**Inferring a first-order Landau model from a double loop**

**Model and conventions**

A uniformly polarised model film of Zr-rich HfO2-ZrO2 has field-induced polarity. Its free energy per volume is

G = (a/2)P² − (b/4)P⁴ + (c/6)P⁶ − EP, with a, b, c > 0.

P is the polarisation along the field E inside the film. The field changes quasi-statically, and a state persists until it loses local stability. Thermal activation and domain walls are left out.

**Problem**

The following readings are made up for this exercise. Their errors are independent, and the ± values are standard uncertainties.

- Jump from the nonpolar to the polar branch, rising field: E_u = 0.252 ± 0.004 V/nm
- Jump back, falling field: E_d = 0.104 ± 0.004 V/nm
- Slope dP/dE at P = 0: χ = (3.05 × 10⁻¹⁰) ± (0.06 × 10⁻¹⁰) C/(V m)
- Polarisation just before the jump back: 0.24 ± 0.01 C/m²

Infer a, b and c from the first three readings, with their uncertainties. Use the fourth as a check. Decide whether the model lies within the window of separated double loops.

**Turning points and window**

Equilibrium, ∂G/∂P = 0, gives

E = aP − bP³ + cP⁵.

A state is locally stable where dE/dP = a − 3bP² + 5cP⁴ > 0. If 9b² > 20ac, this derivative has two positive zeros:

P_u² = [3b − √(9b² − 20ac)]/(10c), where the nonpolar branch ends,
P_d² = [3b + √(9b² − 20ac)]/(10c), where the polar branch ends.

Let s = P_d²/P_u² > 1. The sum and product of the zeros give

b = (5c/3)(1 + s)P_u², a = 5c s P_u⁴.

Inserting these into E(P) yields the two jump fields:

E_u = (2/3)c P_u⁵(5s − 1)
E_d = (2/3)c P_u⁵ s^(3/2)(5 − s).

E falls between P_u and P_d, so E_d < E_u. The loop at positive field is separated from its mirror image at negative field if E_d > 0, hence if s < 5. The dimensionless combination

w = ac/b² = 9s/[5(1 + s)²]

decreases for s > 1, from 9/20 at s = 1 to 1/4 at s = 5. Separated double loops therefore require

b²/(4c) < a < 9b²/(20c).

For a ≥ 9b²/(20c), dE/dP is nowhere negative. E(P) then increases strictly, each field has one state, and there is no hysteresis.

**Inversion**

The ratio of the jump fields depends on s alone:

r = E_d/E_u = s^(3/2)(5 − s)/(5s − 1).

Its logarithmic derivative is

d ln r/d ln s = −15(s − 1)²/[2(5 − s)(5s − 1)].

This is negative for 1 < s < 5, where r falls from 1 to 0. Each ratio between 0 and 1 thus fixes one s. At P = 0 the slope gives a = 1/χ. Dividing E_u by a then gives P_u, and b and c follow:

P_u = (15/2)χE_u s/(5s − 1)
b = a(1 + s)/(3sP_u²)
c = a/(5sP_u⁴).

The readings give r = 0.413, s = 4.02 and P_u = 0.121 C/m². The predicted polarisation before the jump back is P_d = √s P_u = 0.243 C/m². It differs from the fourth reading by less than that reading's uncertainty.

**Propagation of errors**

Write x_u, x_d and x_χ for the small relative errors of E_u, E_d and χ. Since d ln r = x_d − x_u, the derivative above gives

d ln s = [2(5 − s)(5s − 1)/(15(s − 1)²)](x_u − x_d).

Differentiating the logarithms of a, b and c and inserting d ln s gives, to first order,

d ln a = −x_χ
d ln b = −3x_χ − (2 + β)x_u + βx_d, β = 2(5 − s)/[5(s² − 1)]
d ln c = −5x_χ − (4 + γ)x_u + γx_d, γ = 2(5 − s)/[3(s − 1)].

For w = ac/b² the slope error cancels:

d ln w = λ(x_d − x_u), λ = γ − 2β = 2(5 − s)(5s − 1)/[15(s² − 1)].

With independent reading errors, the squared coefficients multiply the relative variances. For b, for example,

(σ_b/b)² = 9(σ_χ/χ)² + (2 + β)²(σ_u/E_u)² + β²(σ_d/E_d)².

The slope contributes more variance to b and to c than both fields together. As s → 1, where the hysteresis closes, β, γ and λ grow without bound.

**Result**

- a = 3.28 × 10⁹ V m/C, relative uncertainty 2.0 %
- b = 9.27 × 10¹⁰ V m⁵/C³, relative uncertainty 6.7 %
- c = 7.52 × 10¹¹ V m⁹/C⁵, relative uncertainty 12 %
- w = 0.2870 ± 0.0020

The errors of a, b and c are correlated because they share the same readings. Combining their uncertainties as if independent would give w a relative uncertainty of 18 % instead of 0.68 %. With the correlation kept, w lies more than three standard uncertainties from both edges, 1/4 and 9/20. The inferred model is within the double-loop window.

The field E in equilibrium is plotted against P for the inferred a and for the two edges of the window, with b = 9.27 × 10¹⁰ V m⁵/C³ and c = 7.52 × 10¹¹ V m⁹/C⁵ held fixed. The inferred curve rises to E_u and then falls to E_d, which is still above zero. At the lower edge the minimum touches zero, and at the upper edge the falling part has disappeared.

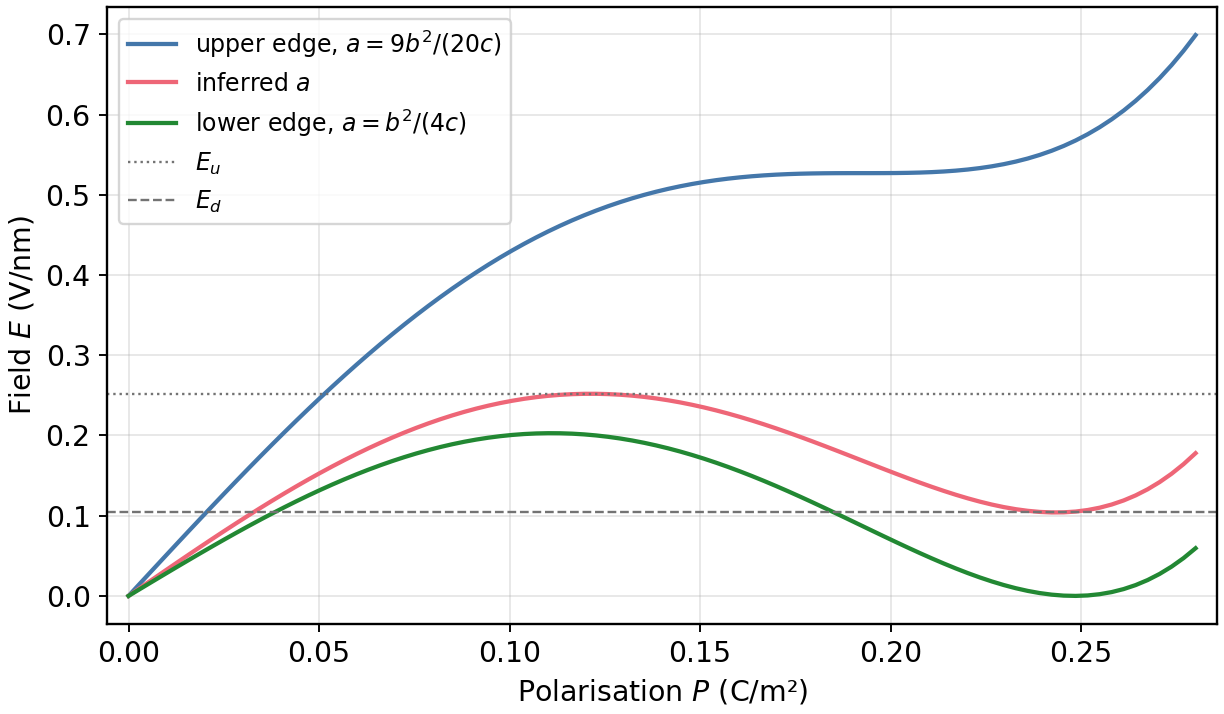

